# Frozen-in thermal stress of a cooled viscoelastic film

**The statement to be annotated.** A film on a thick substrate cools at the constant rate $q=-\mathrm dT/\mathrm dt>0$ from a fully relaxed state. Its biaxial modulus is $M$, and the expansion coefficients of film and substrate are $\alpha_f$ and $\alpha_s$. Its stress relaxation time is

$$\tau(T)=\frac Hq\,e^{-(T-T^*)/H},$$

so that $\tau(T^*)=H/q$. Well below $T^*$ the stress is

$$\sigma(T)\simeq M(\alpha_f-\alpha_s)\,(T^*-\gamma H-T),$$

where $\gamma=$ 0.5772 is Euler's constant. Tensile stress counts as positive.

**Premises.**

- The film is isotropic, uniform in temperature, free at its top surface and considered away from its edges.
- It adheres to the substrate, which is so thick that the film does not strain it.
- Elastic, viscous and thermal strains are small and add up.
- Viscous flow conserves volume and is linear in the stress.
- $M$, $\alpha_f$, $\alpha_s$, $q$ and $H$ are constant during the cooling.

## Comment 1. Which relaxation time belongs to a film?

The in-plane stresses are equal, $\sigma_{xx}=\sigma_{yy}=\sigma$, and the free surface gives $\sigma_{zz}=0$. With Young's modulus $E$ and Poisson's ratio $\nu$, Hooke's law gives the in-plane elastic strain

$$\varepsilon^{el}=\frac{\sigma-\nu\sigma}{E}=\frac{\sigma}{M},\qquad M=\frac{E}{1-\nu}.$$

Volume-conserving flow of viscosity $\eta$ responds to the deviatoric stress, which is the stress minus its mean. The mean is $2\sigma/3$, so the in-plane deviatoric component is $\sigma/3$. The flow law, strain rate equal to deviatoric stress over $2\eta$, then gives

$$\dot\varepsilon^{vis}=\frac{1}{2\eta}\,\frac{\sigma}{3}=\frac{\sigma}{6\eta}.$$

At fixed total strain and fixed temperature the two rates cancel, $\dot\sigma/M+\sigma/(6\eta)=0$. The stress therefore decays exponentially with

$$\tau=\frac{6\eta}{M}.$$

The whole biaxial stress relaxes, including its mean part, because the film can change its thickness freely.

The relaxation time in simple shear is $\eta/G$ with $G=E/[2(1+\nu)]$. Substitution gives

$$\tau=\frac{3(1-\nu)}{1+\nu}\,\frac{\eta}{G}.$$

A time measured in shear has to be multiplied by this factor before it enters the film equation.

## Comment 2. Where does the sign of the expansion mismatch come from?

Adhesion makes the total in-plane strain rate of the film equal to that of the substrate:

$$\alpha_s\dot T=\alpha_f\dot T+\frac{\dot\sigma}{M}+\frac{\sigma}{6\eta}.$$

Put $\dot T=-q$, multiply by $M$ and write $\Delta\alpha=\alpha_f-\alpha_s$:

$$\dot\sigma+\frac{\sigma}{\tau}=M\,\Delta\alpha\,q.$$

Cooling thus loads the film at the constant rate $M\Delta\alpha\,q$. A film that contracts more than its substrate is driven into tension, and one that contracts less into compression.

## Comment 3. Why is $T^*$ defined by $\tau=H/q$?

Use temperature as the independent variable. Since $\dot\sigma=-q\,\mathrm d\sigma/\mathrm dT$,

$$\frac{\mathrm d\sigma}{\mathrm dT}=-M\Delta\alpha+\frac{\sigma}{q\tau(T)}.$$

For $\Delta\alpha\neq0$, define the dimensionless quantities

$$x=\frac{T-T^*}{H},\qquad u=e^x=\frac{H}{q\tau},\qquad s=\frac{\sigma}{M\Delta\alpha H}.$$

The equation becomes

$$\frac{\mathrm ds}{\mathrm dx}=-1+e^x s .$$

It contains no parameter. The choice $\tau(T^*)=H/q$ removes the last one, by placing the origin of $x$ where $u=1$. There the time $H/q$, needed to cool by $H$, equals the relaxation time.

If the relaxation time is known as $\tau_r$ at a reference temperature $T_r$, then $\tau_r e^{-(T^*-T_r)/H}=H/q$, and hence

$$T^*=T_r+H\ln\frac{q\tau_r}{H}.$$

A relaxation time that is too small by a factor $c$ puts $T^*$ too low by $H\ln c$. This is the cost of leaving out the conversion factor of Comment 1, with $c=3(1-\nu)/(1+\nu)$.

## Comment 4. What does "fully relaxed" require?

Multiply the equation by $e^{-u}$. Because $\mathrm du/\mathrm dx=u$,

$$\frac{\mathrm d}{\mathrm dx}\left(s\,e^{-u}\right)=e^{-u}\left(\frac{\mathrm ds}{\mathrm dx}-us\right)=-e^{-u}.$$

Let cooling start at $x_0$ with $u_0=e^{x_0}$ and stress $s_0$. Integration from $x$ up to $x_0$ gives

$$s(x)=s_0\,e^{u-u_0}+e^{u}\int_x^{x_0}e^{-e^y}\,\mathrm dy .$$

With $v=e^y$ and the exponential integral $E_1(u)=\int_u^\infty e^{-v}\,\mathrm dv/v$ this reads

$$s=s_0\,e^{u-u_0}+e^u\left[E_1(u)-E_1(u_0)\right].$$

In the second integral $1/v<1/u_0$ for $v>u_0$, so $E_1(u_0)<e^{-u_0}/u_0$. For fixed $s_0$ both traces of the start vanish as $u_0\to\infty$. "Fully relaxed" therefore means $u_0\gg1$: at the start the relaxation time is much shorter than $H/q$. In that limit

$$s(x)=e^uE_1(u).$$

The same bound at $u$ gives $0<s<1/u$. In the hot film the stress is thus not zero but has a magnitude below $M|\Delta\alpha|q\tau$.

## Comment 5. Where does Euler's constant enter?

The solution for $u_0\to\infty$ is a sum over strain increments,

$$s(x)=e^{u}\int_x^{\infty}p(y)\,\mathrm dy,\qquad p(y)=e^{-e^y}.$$

An increment of stress laid down at $y$ survives to the cold state with the fraction $p(y)$. This fraction tends to 0 for hot increments and to 1 for cold ones. Integrate by parts, with $-p'(y)=e^{y-e^y}$:

$$\int_x^\infty p\,\mathrm dy=\bigl[y\,p(y)\bigr]_x^\infty+\int_x^\infty y\,e^{y-e^y}\,\mathrm dy=-x\,e^{-u}+\int_x^\infty y\,e^{y-e^y}\,\mathrm dy .$$

After multiplication by $e^u$,

$$s(x)=-x+e^u\int_x^\infty y\,e^{y-e^y}\,\mathrm dy .$$

As $x\to-\infty$, $e^u\to1$ and the integral extends over the whole axis. With $v=e^y$ it is

$$\int_{-\infty}^{\infty}y\,e^{y-e^y}\,\mathrm dy=\int_0^\infty e^{-v}\ln v\,\mathrm dv=\Gamma'(1)=-\gamma .$$

Hence

$$s(x)\to-x-\gamma .$$

Restoring the units, $-xH=T^*-T$, gives the stated result:

$$\boxed{\;\sigma(T)\simeq M(\alpha_f-\alpha_s)(T_f-T),\qquad T_f=T^*-\gamma H\;}$$

## Comment 6. Why is the freezing temperature not $T^*$ itself?

The function $w(y)=e^{y-e^y}$ is positive, and its integral over the axis is $p(-\infty)-p(\infty)=1$. It is therefore a normalised density, which tells how the transition from lost to kept stress is spread over temperature. Its derivative is

$$w'(y)=w(y)\,(1-e^y),$$

so its maximum lies at $y=0$, that is, at $T^*$. Its mean is $-\gamma$, by the integral of Comment 5. The temperature $T^*$ is the mode of the density, while $T_f$ is its mean.

The mean is what counts for the cold stress. A sharp switch at $T_f$, with all stress lost above it and all kept below it, leaves the same cold stress as the gradual transition. It follows that $T_f$ is the temperature at which an elastic calculation has to start from zero stress.

## Comment 7. How far is "well below"?

Call the difference between the full solution and the straight line $R=s+x+\gamma$. The differential equation gives $\mathrm dR/\mathrm dx=us$, and $R\to0$ as $x\to-\infty$. Therefore

$$R=\int_{-\infty}^x e^y s(y)\,\mathrm dy=\int_0^u e^vE_1(v)\,\mathrm dv>0 .$$

For small $v$ the integrand is $-\ln v-\gamma$ plus terms that vanish with $v$. Integration gives

$$R=u\,(1-\gamma-\ln u)+o(u).$$

The difference thus falls off essentially as $e^x$, with a factor linear in $x$. The full solution and the line compare as follows.

| $(T-T^*)/H$ | $s=e^uE_1(u)$ | $-x-\gamma$ | $R$ |
|---|---|---|---|
| 0 | 0.596 | −0.577 | 1.17 |
| −2 | 1.78 | 1.42 | 0.356 |
| −4 | 3.50 | 3.42 | 0.0818 |
| −6 | 5.44 | 5.42 | 0.0159 |

At $T^*$ the line has the wrong sign, since $s$ is positive everywhere. "Well below $T^*$" means $u\ll1$, and $R$ states the error that remains.

The full solution $s=e^uE_1(u)$ is compared with the straight line $-x-\gamma$ over the scaled temperature $x=(T-T^*)/H$, for a fully relaxed start. The two merge on the cold side. The line passes through zero at $T_f$, while the full solution bends away from it and stays positive as it decays towards the hot side.

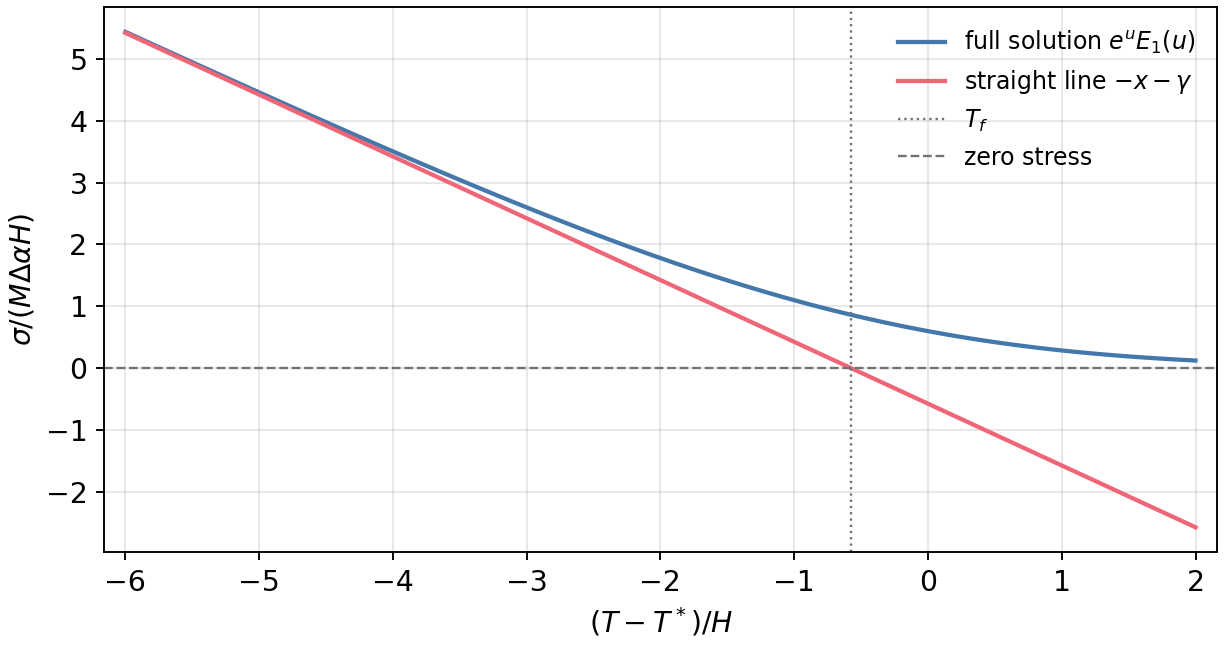

## Comment 8. What does the cooling rate change?

For a given material $\tau_r$, $T_r$ and $H$ are fixed. Comment 3 then gives $\mathrm dT^*/\mathrm d\ln q=H$. Cooling faster by a factor $r$ raises $T^*$ and $T_f$ by $H\ln r$, and the cold stress changes by

$$\delta\sigma=M\Delta\alpha\,H\ln r .$$

The magnitude of the stress grows with the logarithm of the rate, provided that the start still satisfies $u_0\gg1$ at the new rate.

## Comment 9. What does a finite temperature step add?

Let a process simulator advance the film equation by backward Euler steps of equal size $\delta T=hH$. With $x_n=x_{n-1}-h$ and $u_n=e^{x_n}$, the computed stress $S_n$ obeys

$$S_n-S_{n-1}=h\,(1-u_nS_n).$$

Taylor expansion of the exact solution about $x_n$, with $s'=-1+us$, gives

$$s_n-s_{n-1}=h\,(1-u_ns_n)-\frac{h^2}{2}s''_n+O(h^3).$$

Subtract the two lines. The error $e_n=S_n-s_n$ satisfies

$$e_n-e_{n-1}=-h\,u_ne_n+\frac{h^2}{2}s''_n+O(h^3).$$

Divide by $h$. To first order in $h$ the error follows

$$\frac{\mathrm de}{\mathrm dx}=ue-\frac h2\,s''.$$

This is the film equation with the load 1 replaced by $hs''/2$. Start from the exact value at $x_0$, and let $x_0\to\infty$ after the first-order term has been taken. The solution of Comment 4 then gives, in the cold limit,

$$e_\infty=\frac h2\int_{-\infty}^{\infty}e^{-e^y}s''(y)\,\mathrm dy .$$

Integrate by parts:

$$\int_{-\infty}^{\infty}e^{-u}s''\,\mathrm dy=\bigl[e^{-u}s'\bigr]_{-\infty}^{\infty}+\int_{-\infty}^{\infty}u\,e^{-u}s'\,\mathrm dy .$$

At the hot end $0<us<1$ keeps $s'$ bounded, and $e^{-u}$ vanishes. At the cold end $s'\to-1$ and $e^{-u}\to1$. The bracket is therefore $+1$. In the last integral put $v=u$, $\mathrm dv=u\,\mathrm dy$, and $s=e^vE_1(v)$:

$$\int_0^\infty e^{-v}(-1+vs)\,\mathrm dv=-1+\int_0^\infty vE_1(v)\,\mathrm dv .$$

Exchanging the order of integration gives

$$\int_0^\infty vE_1(v)\,\mathrm dv=\int_0^\infty\frac{e^{-z}}{z}\,\frac{z^2}{2}\,\mathrm dz=\frac12 .$$

The sum is $1-1+\tfrac12=\tfrac12$, so that $e_\infty=h/4$. In physical units

$$\sigma_{\rm computed}-\sigma=\frac14\,M\Delta\alpha\,\delta T+O(\delta T^2).$$

The scheme acts as if the film froze a quarter of a temperature step too early. A run of 150 steps with $h=$ 0.1, from the exact value at $x=3$ down to $x=-12$, ends with the error 0.251 $h$.

## Comment 10. A glass film on silicon cooled at 1 K/s

The film is a model of a phosphosilicate glass. Its parameters are assumed:

- biaxial modulus $M=$ 80 GPa;
- expansion coefficient $\alpha_f=$ 1 ppm/K;
- relaxation time $\tau_r=$ 100 s at $T_r=$ 1000 K;
- temperature width $H=$ 25 K.

For the silicon substrate the compiled value at 293 K is $\alpha_s=$ 2.6 ppm/K (Kaye and Laby Online). The model assumes that this value holds over the whole cooling range. The film starts free of stress at 1150 K and ends at 293 K.

**Freezing temperature.** The formula of Comment 3 gives $T^*=$ 1034.7 K. Subtracting $\gamma H=$ 14.4 K gives $T_f=$ 1020.2 K.

**Check of the start.** At 1150 K, $u_0=$ 101. The bound on the trace of the start, $e^{-u_0}/u_0$, is 1.6 × 10⁻⁴⁶, so the premise of full relaxation is met.

**Check of the end.** At 293 K, $u=$ 1.3 × 10⁻¹³, and the leading term of $R$ is 3.9 × 10⁻¹². The film is well below $T^*$.

**Stress.** The mismatch is $\Delta\alpha=$ −1.60 ppm/K, and

$$\sigma=M\,\Delta\alpha\,(T_f-T)$$

gives −93.1 MPa. The negative sign means compression. An elastic calculation that starts from zero stress at 1150 K would give −110 MPa instead, because it keeps the stress that the hot glass loses by flow.

**Rate and step.** Cooling ten times faster changes the stress by −7.37 MPa. By the first-order law of Comment 9, backward Euler steps of 10 K change the computed stress by −0.320 MPa. Both changes increase the compression of this model film.